# Thermal noise of a DRAM sense latch referred to the start of regeneration

## Model and conventions

A DRAM sense latch joins two bitlines, nodes 1 and 2. Each node has the same linear capacitance $C$ to ground, and there is no capacitance between the nodes. The node voltages $v_1$ and $v_2$ are measured from the precharge level. Their difference and their sum are

$$v=v_1-v_2,\qquad w=v_1+v_2 .$$

A read has three phases.

1. **Precharge.** Both nodes are tied to a noiseless precharge source through resistive switches, which then open.
2. **Charge sharing.** A storage capacitor $C_s$ is tied to node 1 through a resistive access switch. In this model the access switch then opens, so that both nodes have the capacitance $C$ during the last phase.
3. **Regeneration.** The latch is switched on at $t=0$ and amplifies $v$.

The first two phases are taken to last until their stationary state is reached. Switches open instantaneously and inject no charge. The two sides of the latch are identical, and all elements are at the temperature $T$. Boltzmann's constant is $k$, and angle brackets denote an ensemble average.

Every noise current is Gaussian and white, with zero mean. Spectral densities are **one-sided**: a current of density $S$ has the correlation function

$$\langle i(t)\,i(t')\rangle=\frac{S}{2}\,\delta(t-t'). \tag{1}$$

By the Johnson–Nyquist theorem in its classical form, a resistor $R$ in thermal equilibrium carries a parallel noise current of density $4kT/R$. Noise currents of different elements are independent. A combination $a\,i_1+b\,i_2$ of two such currents therefore has the density $a^2S_1+b^2S_2$.

## Problem 1. White noise on a capacitor

(a) Find the variance of $X=\int_0^t h(s)\,i(s)\,ds$, where $h$ is a given weight function and $i$ obeys (1).

(b) A voltage $x$ obeys $C\,\dot x=-g\,x+i(t)$, with a constant conductance $g\neq0$ of either sign and a constant noise density $S$. Its initial value is independent of the noise at $t>0$. Find $x(t)$ and its variance, and the stationary variance for $g>0$.

### Solution

(a) The mean of $X$ is zero. Writing $X^2$ as a double integral and inserting (1) gives

$$\operatorname{Var}X=\int_0^t\!\!\int_0^t h(s)h(s')\,\langle i(s)i(s')\rangle\,ds\,ds'=\int_0^t\frac{S}{2}\,h(s)^2\,ds. \tag{2}$$

The delta function sets $s'=s$, so (2) also holds when the density is a given function of time $S(s)$. Since $X$ is linear in a Gaussian process, it is itself Gaussian.

(b) Multiplication by the integrating factor $e^{gt/C}$ and integration from $0$ to $t$ give

$$x(t)=x(0)\,e^{-gt/C}+\frac1C\int_0^t e^{-g(t-s)/C}\,i(s)\,ds. \tag{3}$$

The two terms are independent, so their variances add. With $h(s)=e^{-g(t-s)/C}/C$ in (2),

$$\operatorname{Var}x(t)=e^{-2gt/C}\operatorname{Var}x(0)+\frac{S}{4gC}\left(1-e^{-2gt/C}\right). \tag{4}$$

For $g>0$ the exponentials decay. The initial value then drops out of (3), the mean tends to zero, and the stationary variance is

$$\operatorname{Var}x=\frac{S}{4gC}. \tag{5}$$

For $g<0$ the prefactor and the bracket in the second term of (4) are both negative. That term is then positive and grows without bound.

## Problem 2. Noise left by the precharge

(a) Each node is precharged through its own resistance $R_p$. Find the variances of $v_1$, $v_2$ and $v$ after the switches have opened.

(b) An equalizing switch of resistance $R_e$ between the two nodes is added and opens at the same instant as the others. Show that the node voltages are still independent and have the variances found in (a).

### Solution

(a) Each node obeys the equation of Problem 1 with $g=1/R_p$ and $S=4kT/R_p$. Equation (5) gives

$$\operatorname{Var}v_1=\operatorname{Var}v_2=\frac{4kT/R_p}{4C/R_p}=\frac{kT}{C}. \tag{6}$$

The resistance cancels. When a switch opens, the charge present on its node at that instant stays there, so the fluctuating voltage becomes a fixed random sample with the variance (6). The two nodes are driven by different resistors. Their samples are independent, and the variance of the difference is the sum of the two variances:

$$\sigma_{\rm pre}^2=\operatorname{Var}v=\frac{2kT}{C}. \tag{7}$$

(b) Let $i_{p1}$ and $i_{p2}$ be the noise currents of the precharge switches. Let $i_e$ be that of the equalizer, counted positive when it flows into node 1 and out of node 2. Then

$$C\dot v_1=-\frac{v_1}{R_p}-\frac{v}{R_e}+i_{p1}+i_e,\qquad C\dot v_2=-\frac{v_2}{R_p}+\frac{v}{R_e}+i_{p2}-i_e .$$

Subtracting and adding these equations gives

$$C\dot v=-\left(\frac1{R_p}+\frac2{R_e}\right)v+i_{p1}-i_{p2}+2i_e,\qquad C\dot w=-\frac{w}{R_p}+i_{p1}+i_{p2}.$$

For the difference, $g=1/R_p+2/R_e$, and the noise density is

$$S=\frac{8kT}{R_p}+\frac{16kT}{R_e}=8kT\,g .$$

Equation (5) gives $\operatorname{Var}v=2kT/C$ for every $R_e$. For the sum, $g=1/R_p$ and $S=8kT/R_p$, so that $\operatorname{Var}w=2kT/C$ as well.

The currents that drive $v$ and $w$ are uncorrelated, because $i_{p1}$ and $i_{p2}$ have equal densities and their contributions to the cross-correlation have opposite signs. Hence $v$ and $w$ are uncorrelated. With $v_1=(w+v)/2$ and $v_2=(w-v)/2$,

$$\operatorname{Var}v_1=\operatorname{Var}v_2=\frac{\operatorname{Var}w+\operatorname{Var}v}{4}=\frac{kT}{C},\qquad \langle v_1v_2\rangle=\frac{\operatorname{Var}w-\operatorname{Var}v}{4}=0 .$$

Jointly Gaussian variables that are uncorrelated are independent. The equalizer therefore leaves the state found in (a) unchanged.

## Problem 3. Signal and noise after charge sharing

The storage capacitor has the voltage $v_s$, measured from the precharge level, with mean $V_s>0$. It was written through a resistive switch and has not leaked, so by (6) its variance is $kT/C_s$. It is independent of both bitlines. The capacitor is now tied to node 1 through a resistance $R_a$. Find the mean and the variance of $v$ after the stationary state has been reached and the access switch has opened.

### Solution

Let $i_a$ be the noise current of the access switch and let $d=v_1-v_s$. The two capacitors obey

$$C\dot v_1=-\frac{d}{R_a}+i_a,\qquad C_s\dot v_s=\frac{d}{R_a}-i_a .$$

Adding the equations shows that the charge $q=Cv_1+C_sv_s$ is conserved. Its mean and variance keep their initial values:

$$\langle q\rangle=C_sV_s,\qquad \operatorname{Var}q=C^2\frac{kT}{C}+C_s^2\frac{kT}{C_s}=kT\,(C+C_s).$$

Dividing each equation by its capacitance and subtracting gives

$$C_r\dot d=-\frac{d}{R_a}+i_a,\qquad C_r=\frac{CC_s}{C+C_s}.$$

By (5), the stationary $d$ has zero mean and the variance $kT/C_r$. It is built from the noise of the access switch, which does not enter $q$, so $d$ and $q$ are independent. The bitline voltage is

$$v_1=\frac{q+C_s\,d}{C+C_s},$$

and its variance is

$$\operatorname{Var}v_1=\frac{kT(C+C_s)+C_s^2\,kT/C_r}{(C+C_s)^2}=\frac{kT}{C+C_s}\left(1+\frac{C_s}{C}\right)=\frac{kT}{C}.$$

Charge sharing thus shifts the mean of node 1 and leaves its variance unchanged. Node 2 keeps its precharge sample, which is independent of $q$ and $d$. At the start of regeneration the differential voltage $v(0)$ is Gaussian, with

$$\langle v(0)\rangle=V_0=\frac{C_s}{C+C_s}\,V_s,\qquad \operatorname{Var}v(0)=\frac{2kT}{C}. \tag{8}$$

The opposite stored value reverses the signs of $V_s$ and $V_0$ and has the same variance. It is therefore enough to treat $V_0>0$.

## Problem 4. The growing mode of the latch

The latch consists of two cross-coupled inverters, each with its input on one node and its output on the other. Their mean output currents vanish when both nodes are at the precharge level. They are modelled as linear, with no output conductance: an input voltage $v_2$ draws the current $g_mv_2$ out of node 1, and likewise with the nodes exchanged. Here $g_m$ is the sum of the transconductances of the transistors on one side.

Each side also injects a channel noise current, $i_1$ or $i_2$, of density

$$S_i=4kT\gamma g_m. \tag{9}$$

This equation defines the noise factor $\gamma$ of one side, which is taken to be constant.

(a) Find the equations of $v$ and $w$ and the regeneration time constant.

(b) Find the density of the noise current that drives $v$.

### Solution

(a) The charge balances of the two nodes are

$$C\dot v_1=-g_mv_2+i_1,\qquad C\dot v_2=-g_mv_1+i_2 .$$

Their difference and their sum are

$$C\dot v=+g_mv+i_d,\qquad C\dot w=-g_mw+i_1+i_2, \tag{10}$$

where $i_d=i_1-i_2$. The two equations are uncoupled. The sum $w$ has a positive restoring conductance and relaxes. The difference $v$ obeys the equation of Problem 1 with $g=-g_m$, and without noise it grows as

$$v(t)=v(0)\,e^{t/\tau},\qquad \tau=\frac{C}{g_m}. \tag{11}$$

A noiseless latch therefore keeps the sign of $v(0)$. This sign is its decision.

(b) The currents $i_1$ and $i_2$ are independent, so their densities add in the difference:

$$S_d=2S_i=8kT\gamma g_m,\qquad \langle i_d(t)\,i_d(t')\rangle=4kT\gamma g_m\,\delta(t-t'). \tag{12}$$

## Problem 5. Channel noise referred to the initial voltage

Define the referred voltage $y(t)=e^{-t/\tau}v(t)$. By (11), it is the initial voltage that a noiseless latch would need in order to reach the same $v(t)$ at the same time.

(a) Show that $y(t)=v(0)+n(t)$, with a noise term $n(t)$ that is independent of $v(0)$, and find the variance of $n(t)$.

(b) Show that $n(t)$ has a limit for $t\to\infty$. Find its variance and the time during which that variance is collected.

(c) Obtain the same variance from a noise bandwidth, and explain why $g_m$ drops out.

### Solution

(a) Equation (3) with $g=-g_m$ reads

$$v(t)=e^{t/\tau}\left[v(0)+\frac1C\int_0^te^{-s/\tau}\,i_d(s)\,ds\right].$$

The bracket is $y(t)$, and hence

$$n(t)=\frac1C\int_0^te^{-s/\tau}\,i_d(s)\,ds. \tag{13}$$

A noise charge $i_d\,ds$ injected at the time $s$ changes $v$ by $i_d\,ds/C$. It has missed the gain $e^{s/\tau}$ that the initial voltage has already received, and so it counts with the weight $e^{-s/\tau}$. The term $n(t)$ is built from the channel currents and $v(0)$ from the switch currents, so the two are independent. Equations (2) and (12) give

$$\operatorname{Var}n(t)=\frac{4kT\gamma g_m}{C^2}\int_0^te^{-2s/\tau}ds=\frac{4kT\gamma g_m}{C^2}\,\frac{\tau}{2}\left(1-e^{-2t/\tau}\right).$$

With $g_m\tau=C$ this becomes

$$\operatorname{Var}n(t)=\frac{2\gamma kT}{C}\left(1-e^{-2t/\tau}\right). \tag{14}$$

(b) For $t'>t$, the increment $n(t')-n(t)$ is the integral in (13) taken from $t$ to $t'$. By (2) its variance is

$$\frac{2\gamma kT}{C}\left(e^{-2t/\tau}-e^{-2t'/\tau}\right),$$

which tends to zero as $t\to\infty$, uniformly in $t'$. Thus $n(t)$ converges in mean square to a Gaussian variable $n_\infty$ of zero mean and variance

$$\boxed{\sigma_{\rm ch}^2=\frac{2\gamma kT}{C}} \tag{15}$$

The output noise grows without bound, but it grows at the same rate as the signal, so the referred noise stays finite. By (14), the first time constant supplies the fraction $1-e^{-2}$ of the variance (15), which is 86.5 %. At $t=\tau\ln10$ the fraction still to be collected is $1/100$.

(c) Since $C=g_m\tau$, the limit of (13) can be written as

$$n_\infty=\int_0^\infty h(s)\,\frac{i_d(s)}{g_m}\,ds,\qquad h(s)=\frac{e^{-s/\tau}}{\tau}.$$

The voltage $i_d/g_m$ has the density $S_u=S_d/g_m^2=8kT\gamma/g_m$. The Fourier transform $H(f)$ of the weight $h$ has the squared modulus $1/[1+(2\pi f\tau)^2]$. Parseval's theorem turns (2) into $\operatorname{Var}n_\infty=S_uB$, with the noise bandwidth

$$B=\int_0^\infty\frac{df}{1+(2\pi f\tau)^2}=\frac1{4\tau}=\frac{g_m}{4C}. \tag{16}$$

The product is

$$S_uB=\frac{8kT\gamma}{g_m}\cdot\frac{g_m}{4C}=\frac{2\gamma kT}{C},$$

in agreement with (15). Raising $g_m$ lowers the voltage noise density and widens the bandwidth by the same factor. At fixed $\gamma$ and $C$, a larger transconductance makes the latch faster and leaves its referred noise unchanged.

## Problem 6. Gradual turn-on and output conductance

(a) Let both sides have the same time-dependent transconductance $g_m(t)\ge0$. The latch stays balanced at the precharge level, and (9) holds at each instant with constant $\gamma$. Find the referred channel noise. Can a slow turn-on reduce it?

(b) Let $g_m$ be constant again, and give each node an output conductance $g_o<g_m$ to the precharge level. The total noise density on each side remains (9). Find the referred channel noise.

### Solution

(a) Define the logarithmic gain

$$\lambda(t)=\frac1C\int_0^tg_m(s)\,ds .$$

The first of equations (10) now has the integrating factor $e^{-\lambda}$, and

$$e^{-\lambda(t)}v(t)=v(0)+\frac1C\int_0^te^{-\lambda(s)}\,i_d(s)\,ds .$$

The last term is the referred noise $n(t)$. Apply (2) with the density $8kT\gamma g_m(s)$ and substitute $d\lambda=g_m\,ds/C$:

$$\operatorname{Var}n(t)=\frac{4kT\gamma}{C^2}\int_0^tg_m(s)\,e^{-2\lambda(s)}ds=\frac{4\gamma kT}{C}\int_0^{\lambda(t)}e^{-2\lambda'}d\lambda' .$$

In terms of the gain $A=e^{\lambda(t)}$ reached at the time $t$,

$$\operatorname{Var}n=\frac{2\gamma kT}{C}\left(1-\frac1{A^2}\right). \tag{17}$$

Two turn-on waveforms that reach the same gain give the same referred noise. Every waveform whose gain grows without bound gives (15). Under these premises a slow turn-on brings no reduction.

(b) The differential equation becomes $C\dot v=(g_m-g_o)\,v+i_d$, with the time constant $\tau'=C/(g_m-g_o)$. The weight in (13) is now $e^{-s/\tau'}$, so that

$$\operatorname{Var}n_\infty=\frac{4kT\gamma g_m}{C^2}\,\frac{\tau'}{2}=\frac{2\gamma kT}{C}\,\frac{g_m}{g_m-g_o}. \tag{18}$$

The output conductance lengthens the time during which noise is collected, while the noise density stays the same. In the referred variance its effect is to replace $\gamma$ by $\gamma g_m/(g_m-g_o)$. The remaining problems take $g_o=0$ and constant $g_m$.

## Problem 7. Total decision noise and error probability

The decision of the noisy latch is the sign of $y_\infty=v(0)+n_\infty$.

(a) Find the variance of $y_\infty$ and the probability of a wrong decision for a signal $V_0>0$.

(b) At some instant the differential voltage has the value $V>0$. Find the probability that the final sign is nevertheless negative.

(c) A read counts as successful if $v(t_d)\ge V_L$, where $t_d$ is a deadline and $V_L>0$ a read level. Find the signal needed for a given failure probability $P$.

(d) At fixed $C_s$, $V_s$, $\gamma$ and $T$, does a larger bitline capacitance lower the error probability of (a)?

### Solution

(a) The terms $v(0)$ and $n_\infty$ are independent and Gaussian. Their sum is Gaussian with mean $V_0$, and by (8) and (15) its variance is

$$\boxed{\sigma^2=\sigma_{\rm pre}^2+\sigma_{\rm ch}^2=\frac{2kT}{C}+\frac{2\gamma kT}{C}=\frac{2(1+\gamma)\,kT}{C}} \tag{19}$$

This holds for a linear, symmetric latch without output conductance, with independent white channel noise (9) on its two sides and independent thermal samples on its two nodes. The capacitance $C$ is that of one node, and $\sigma$ refers to the full difference $v_1-v_2$.

Define the Gaussian tail function

$$Q(z)=\frac1{\sqrt{2\pi}}\int_z^\infty e^{-x^2/2}dx=\frac12\operatorname{erfc}\frac{z}{\sqrt2}.$$

The decision is wrong when $y_\infty<0$, that is, when the noise lies more than $V_0/\sigma$ standard deviations below its mean. Therefore

$$P_{\rm err}=Q\!\left(\frac{V_0}{\sigma}\right). \tag{20}$$

Let $z_P$ be the solution of $Q(z_P)=P$. Since $Q$ decreases monotonically, $P_{\rm err}\le P$ requires $V_0\ge z_P\,\sigma$.

(b) Take that instant as a new origin of time. The starting voltage is now the known value $V$, and the later white noise is independent of all that came before. The new referred voltage has the mean $V$ and the variance (15), so

$$P_{\rm rev}=Q\!\left(\frac{V}{\sigma_{\rm ch}}\right). \tag{21}$$

Once $v$ has reached $z_P\,\sigma_{\rm ch}$, the probability of a reversed final sign is at most $P$.

(c) The condition $v(t_d)\ge V_L$ is the same as $y(t_d)\ge V_Le^{-t_d/\tau}$. By (8) and (14), $y(t_d)$ has the mean $V_0$ and the variance

$$\sigma_d^2=\frac{2kT}{C}\left[1+\gamma\left(1-e^{-2t_d/\tau}\right)\right].$$

The failure probability is $Q[(V_0-V_Le^{-t_d/\tau})/\sigma_d]$. It is at most $P$ when

$$V_0\ge z_P\,\sigma_d+V_L\,e^{-t_d/\tau}. \tag{22}$$

The second term is the read level referred to the start of regeneration, and it vanishes as the deadline is extended. The first term tends to $z_P\,\sigma$, so waiting does not remove the noise requirement.

(d) By (8) and (19), the argument of $Q$ in (20) is

$$z=\frac{V_0}{\sigma}=\frac{C_sV_s}{\sqrt{2(1+\gamma)kT}}\;\frac{\sqrt C}{C+C_s}. \tag{23}$$

Its logarithmic derivative is

$$\frac{d\ln z}{dC}=\frac1{2C}-\frac1{C+C_s}=\frac{C_s-C}{2C\,(C+C_s)}.$$

The ratio $z$ is largest at $C=C_s$. For $C>C_s$, added bitline capacitance reduces the signal by a larger factor than it reduces the noise, and the error probability rises.

## Problem 8. A 60 fF bitline latch at 300 K

Each bitline has a capacitance of 60 fF, and the temperature is 300 K. The following parameters are assumed, and the results that use them are those of the model:

- noise factor $\gamma$ = 0.7;
- transconductance per side $g_m$ = 0.2 mA/V;
- storage capacitance $C_s$ = 10 fF;
- full mean cell level $V_s$ = 0.5 V above the precharge level.

(a) Find $\tau$, the noise bandwidth, and the precharge, channel and total noise referred to the start of regeneration.

(b) Tabulate the error probability for signals from 1 to 4 mV, with and without channel noise.

(c) Find the smallest signal and the smallest mean cell level for an error probability $P$ = 10⁻¹⁵. What error probability results if the signal is sized for the precharge noise alone?

(d) Find the signal needed to reach a read level of 100 mV by a deadline of 1.5 ns, with the same failure probability.

(e) Find the effect of halving the bitline capacitance. Then compare the full cell signal on the 60 fF bitline with its decision noise.

### Solution

(a) By (11), $\tau$ = 0.300 ns. By (16), the noise bandwidth is $B$ = 0.833 GHz. The channel noise density (9) on each side is 2.32 × 10⁻²⁴ A²/Hz. All but $1/100$ of the referred channel variance is collected within the first 0.691 ns.

Equations (6), (7), (15) and (19) give the following values.

| Contribution | Variance | Value (mV²) | Standard deviation (mV) |
|---|---|---|---|
| Sample on one node | $kT/C$ | 0.0690 | 0.263 |
| Precharge, differential | $2kT/C$ | 0.138 | 0.372 |
| Channel noise, referred | $2\gamma kT/C$ | 0.0966 | 0.311 |
| Total decision noise | $2(1+\gamma)kT/C$ | 0.235 | 0.484 |

The first two rows follow from $C$ and $T$ and contain no assumed parameter. The last two contain $\gamma$, and none contains $g_m$. The channel supplies the fraction $\gamma/(1+\gamma)$ of the total variance, here 41.2 %. It raises the standard deviation above the precharge value by the factor $\sqrt{1+\gamma}$ = 1.30.

(b) Equation (20) is evaluated once with $\sigma$ and once with $\sigma_{\rm pre}$ in its place.

| $V_0$ (mV) | $V_0/\sigma$ | Error probability, both sources | Error probability, precharge alone |
|---|---|---|---|
| 1 | 2.06 | 0.020 | 0.0036 |
| 2 | 4.13 | 1.8 × 10⁻⁵ | 3.7 × 10⁻⁸ |
| 3 | 6.19 | 3.0 × 10⁻¹⁰ | 3.4 × 10⁻¹⁶ |
| 4 | 8.26 | 7.5 × 10⁻¹⁷ | 2.5 × 10⁻²⁷ |

The ratio of the two probabilities grows from each row to the next.

(c) Solving $Q(z_P)=P$ gives $z_P$ = 7.94. The smallest signal is $z_P\,\sigma$ = 3.85 mV.

By (8), the fraction $C_s/(C+C_s)$ = 0.143 of the cell level appears on the bitline. The smallest mean cell level is therefore 26.9 mV, which is 5.39 % of the full level. The corresponding mean signal charge on the storage capacitor is 1680 elementary charges. By (21), the probability of a later reversal has fallen to $P$ once the differential voltage has reached 2.47 mV.

A signal sized for the precharge noise alone is $z_P\,\sigma_{\rm pre}$ = 2.95 mV. With channel noise present, its error probability is $Q(z_P/\sqrt{1+\gamma})$ = 5.6 × 10⁻¹⁰, which exceeds the target by a factor of 5.6 × 10⁵.

Sizing the signal amounts to finding where the error probability (20) falls to the target $P$, and the figure plots that probability against $V_0$, with and without channel noise, for $C$ = 60 fF, $T$ = 300 K and $\gamma$ = 0.7. The two curves separate as the signal grows. Channel noise moves the crossing with the target only from 2.95 mV to 3.85 mV, but the curves are so steep that at the smaller signal the curve for both sources still lies more than five decades above the target.

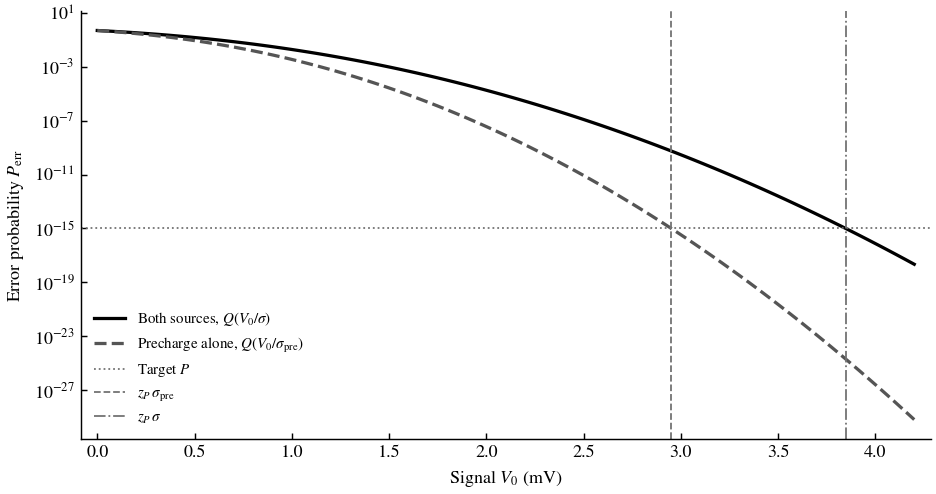

(d) The deadline is 5.0 time constants, and the gain by then is $e^{t_d/\tau}$ = 148. The read level referred to the start is 0.674 mV, and $\sigma_d$ = 0.484 mV. Equation (22) requires a signal of at least 4.52 mV. Of its two terms, the noise term is the larger.

(e) With 30 fF per bitline, the decision noise rises by the factor $\sqrt2$ to 0.685 mV, while the signal rises by the factor 1.75. The ratio (23) improves by the factor 1.24, and the smallest mean cell level falls to 21.8 mV. This agrees with Problem 7(d), since both bitline capacitances exceed $C_s$.

On the 60 fF bitline, the full cell level gives a signal $V_0$ = 71.4 mV, which is 147 standard deviations of the decision noise and 18.6 times the smallest signal found in (c). That noise consists of 0.372 mV from the precharge and 0.311 mV from the channels, added in quadrature. At 300 K the model latch thus decides as a noiseless latch would if its initial differential voltage carried a Gaussian error of standard deviation

$\sigma=\sqrt{2(1+\gamma)kT/C}$ = **0.484 mV**.